Thermal Wick theorem and the exchange hole: limits and scaling

The exchange hole is the deficit of electrons that the Pauli principle creates around each electron. The thermal Wick theorem reduces it to a one-particle average, whose limits give the hole's size, range and weight.

1. The theorem

Take noninteracting particles with K₀ = Σ ξₖ cₖ†cₖ, where ξₖ is the energy of mode k measured from the chemical potential μ. With β = 1/(k_B T), averages are ⟨X⟩ = Tr(e^(−βK₀) X)/Tr e^(−βK₀). Set s = −1 for fermions and s = +1 for bosons; bosons require all ξₖ > 0.

Let each aⱼ be some cₖ or cₖ†, so that [a₁, aⱼ] = a₁aⱼ − s aⱼa₁ is a number. Since cₖ lowers K₀ by ξₖ,

a₁ e^(−βK₀) = λ e^(−βK₀) a₁,

with λ = e^(−βξₖ) for a₁ = cₖ and λ = e^(βξₖ) for a₁ = cₖ†.

In a product of 2p operators, move a₁ to the right end, collecting one bracket per step. Cyclicity of the trace returns it to the front with a factor λ:

(1 − sλ)⟨a₁…a₂ₚ⟩ = Σⱼ sʲ [a₁, aⱼ] ⟨rest⟩.

Here j runs from 2 to 2p, and "rest" omits a₁ and aⱼ. The case p = 1 gives ⟨a₁aⱼ⟩ = [a₁, aⱼ]/(1 − sλ), and with it the occupation f = ⟨c†c⟩ = 1/(e^(βξ) − s). Therefore

⟨a₁…a₂ₚ⟩ = Σⱼ sʲ ⟨a₁aⱼ⟩ ⟨rest⟩.  (1)

Iterating (1) gives a sum over all full pairings.

Equation (1) is linear in each operator, so it holds for fields ψ, including those at imaginary time τ, where cₖ(τ) = e^(−τξₖ)cₖ. Define G₀(i, j) = −⟨T_τ ψ(i)ψ†(j)⟩, where T_τ puts later times to the left with a factor s per exchange. Pairs ⟨ψψ⟩ and ⟨ψ†ψ†⟩ vanish. Hence ⟨T_τ ψ(1)…ψ(p)ψ†(p′)…ψ†(1′)⟩ is (−1)ᵖ times the determinant of G₀(i, j′) for fermions, or its permanent for bosons.

2. The hole and its two variables

Take an infinite, uniform, unpolarized gas of noninteracting electrons of density n in one parabolic band of mass m. The pair distribution g is defined by

n² g(r) = Σ ⟨ψ_σ†(r) ψ_σ′†(0) ψ_σ′(0) ψ_σ(r)⟩,

summed over both spins σ and σ′. In (1), the direct pairing gives n². The exchange pairing requires equal spins and gives −(n/2)²F² for each, where F = (2/n)⟨ψ_σ†(r)ψ_σ(0)⟩. Thus

g = 1 − F²/2.  (2)

The five quantities r, n, k_B T, m and ħ contain three base dimensions, leaving two dimensionless groups. With k_F = (3π²n)^(1/3) and E_F = ħ²k_F²/(2m), choose

x = k_F r,  θ = k_B T/E_F ∝ mT n^(−2/3).

In terms of q = k/k_F and η = βμ,

F = (3/x) ∫₀^∞ q sin(qx) f dq,  f = 1/(exp(q²/θ − η) + 1).  (3)

Define the Fermi integrals Iⱼ(η) = ∫₀^∞ tʲ dt/(e^(t−η) + 1), divided by Γ(j + 1). The normalization F(0) = 1 fixes η through

I_(1/2)(η) = y,  y = 4/(3√π θ^(3/2)) = nΛ³/2,  (4)

where Λ = √(2πħ²/(m k_B T)) is the thermal wavelength.

3. Core, tail and weight

At small x, expanding the sine in (3) gives F = 1 − κx²/6 + O(x⁴). Here κ = 3∫q⁴f dq = (3θ/2) I_(3/2)/I_(1/2) is the mean kinetic energy in units of E_F. This defines a core radius r_c:

g = [1 + (r/r_c)²]/2 + O(x⁴),  r_c = √(3/κ)/k_F.  (5)

For large x, extend (3) over the whole q axis and close the contour in the upper half plane. The poles lie at the Matsubara energies, qⱼ² = θ[η + iπ(2j + 1)]. Take qⱼ in the first quadrant, with j = 0, 1, 2, …; each has a partner −qⱼ*. The residue of qf is −θ/2 at every pole, so for x > 0

F = −(3πθ/x) Σⱼ Re exp(iqⱼx).  (6)

The term j = 0 decays most slowly and sets the decay length of F:

ℓ = 1/(k_F Im q₀).  (7)

The weight of the hole is the number of missing electrons, N_h = n∫(1 − g)d³r. Parseval's theorem and f² = f − ∂f/∂η give

N_h = (2/(3π)) ∫x²F² dx = 3∫q²f² dq = 1 − I_(−1/2)/I_(1/2).  (8)

4. The cold limit, θ ≪ 1

At θ = 0, f is a step at q = 1 and F becomes

F₀ = 3(sin x − x cos x)/x³.

For small θ, put ε = q² and ν = μ/E_F, and use the Sommerfeld expansion

∫₀^∞ h(ε) f dε = ∫₀^ν h dε + (π²θ²/6) h′(ν) + O(θ⁴).

Taking h = √ε, normalization gives ν = 1 − (πθ/2)²/3. Taking h = ε^(3/2) gives κ = 3/5 + π²θ²/4, so

r_c ≈ (√5/k_F)[1 − (5/6)(πθ/2)²].

Taking h = sin(x√ε) gives, at fixed x,

F = F₀(1 − u²/6) + O(θ⁴),  u = πθx/2 = r/ℓ_T.

The new length is ℓ_T = ħv_F/(πk_B T), with v_F = ħk_F/m. It scales as n^(1/3)/(mT). Expanding q₀ in (7) gives ℓ ≈ ℓ_T[1 + (πθ/2)²/3].

The correction u²/6 grows with distance, so the tail needs the limit θ → 0 at fixed u. Then qⱼ ≈ 1 + iπθ(2j + 1)/2, and (6) becomes a geometric series:

F ≈ −(3 cos x/x²) u/sinh u.  (9)

For 1/k_F ≪ r ≪ ℓ_T the envelope of 1 − g falls as r⁻⁴. For r ≫ ℓ_T it falls as exp(−2r/ℓ_T)/r².

Because I_(1/2) grows as η^(3/2) and I_(−1/2) is its derivative, (8) gives N_h ≈ 1 − 3θ/2. This loss is linear in θ, whereas the core changes as θ². The tail accounts for it: inserting (9) into (8) and averaging cos²x to 1/2 gives a loss of

(3θ/2) ∫₀^∞ (1/u² − 1/sinh²u) du = 3θ/2.

5. The hot or dilute limit, θ ≫ 1

Now y ≪ 1. Expand f in powers of z = e^η. Equation (4) gives z ≈ y + y²/2^(3/2), and each term of (3) is a Gaussian integral. At fixed w = θx²/4 = πr²/Λ²,

F = e^(−w) + (y/2^(3/2)) [e^(−w) − e^(−w/2)] + O(y²).  (10)

To leading order g = 1 − exp(−2πr²/Λ²)/2, which is independent of density. The same expansion gives κ ≈ (3θ/2)(1 + y/2^(5/2)), and

r_c ≈ (Λ/√(2π))(1 − y/2^(7/2)),  N_h ≈ y/2^(3/2).

The hole keeps its depth, g(0) = 1/2, while its radius shrinks as T^(−1/2) and its weight as T^(−3/2).

The correction in (10) rivals the first term at r_G ≈ Λ√((2/π) ln(2^(3/2)/y)), which marks the end of the Gaussian range. The far tail follows (6). For large negative η ≈ ln y, its decay length is

ℓ ≈ Λ(1 − π²/(8η²))/√(4π|η|).

6. Crossovers in temperature

• Core: the leading cold and hot radii are equal at θ = 2/5.
• Weight: solving (8) for N_h = 1/2 gives θ = 0.393.
• Tail: μ changes sign at θ = 0.989. Above this value Im q₀ exceeds Re q₀, so the tail decays by a factor e in less than one radian of its oscillation.

Solving (4) for η at each θ carries the core radius (5) and the decay length (7) through these crossovers; the figure shows both in units of 1/k_F, in which they depend on θ alone. The core radius stays near √5/k_F in the cold gas and turns over around θ = 2/5 to the hot form Λ/√(2π). The decay length follows ℓ_T ∝ 1/θ in the cold gas, where it far exceeds the core, and falls below r_c in the hot gas.

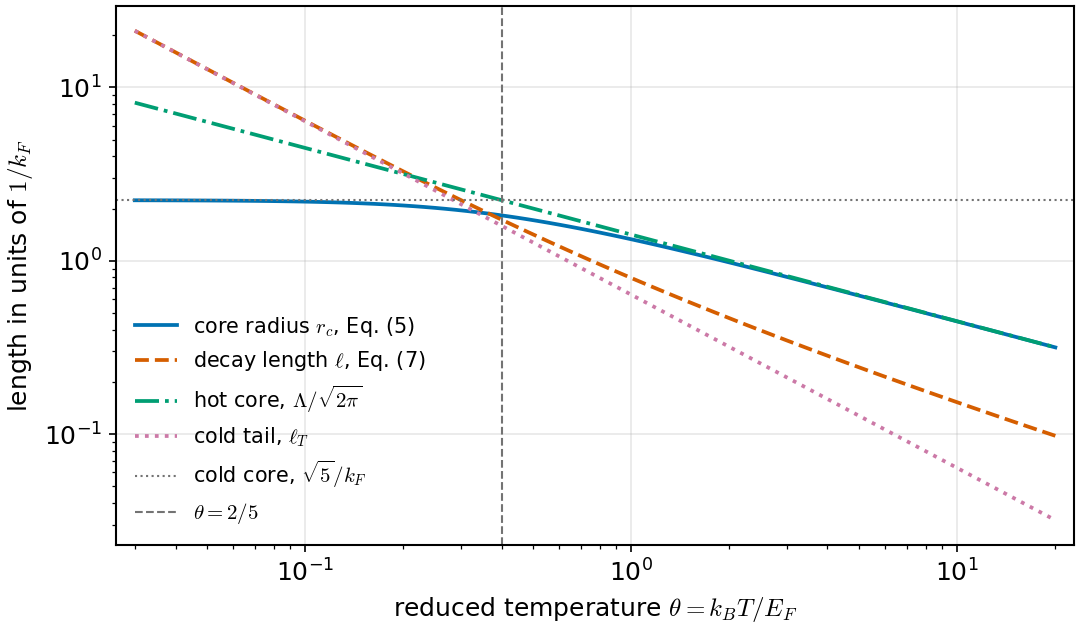

7. Numbers for a metal line and a doped layer

Take T = 300 K. Model M is a metal line, a free-electron stand-in for aluminium, with the free-electron mass and an assumed density of 1.8 × 10²³ cm⁻³. Models A and B are single-valley doped semiconductors with an assumed mass of 0.3 free-electron masses and assumed densities of 1 × 10¹⁹ and 1 × 10¹⁷ cm⁻³. All results belong to these models. Column M uses the cold expansions; A and B use (4), (5), (7) and (8).

Quantity | M | A | B
E_F (eV) | 11.6 | 0.0564 | 0.00262
θ | 0.00222 | 0.458 | 9.87
1/k_F (nm) | 0.0572 | 1.50 | 6.96
r_c (nm) | 0.128 | 2.64 | 3.13
ℓ (nm) | 16.4 | 2.30 | 1.07
N_h | 0.9967 | 0.446 | 0.00850

The metal is in the cold limit, since θ = 2/5 corresponds to 5.40 × 10⁴ K. Relative to T = 0, its core radius shrinks by a fraction 1.0 × 10⁻⁵ and its hole loses 0.33% of its weight. At r = ℓ_T, where thermal damping sets in, (9) puts the envelope of 1 − g at 4.9 × 10⁻¹⁰.

For the semiconductor mass, θ = 2/5 corresponds to a density of 1.2 × 10¹⁹ cm⁻³. Model A lies near this crossover. Model B is in the dilute limit, with y = 0.0243 and Λ = 7.86 nm. Its Gaussian range ends near 14 nm. The dilute expansions give it r_c = 3.13 nm and N_h = 0.00857, both close to the values in the table.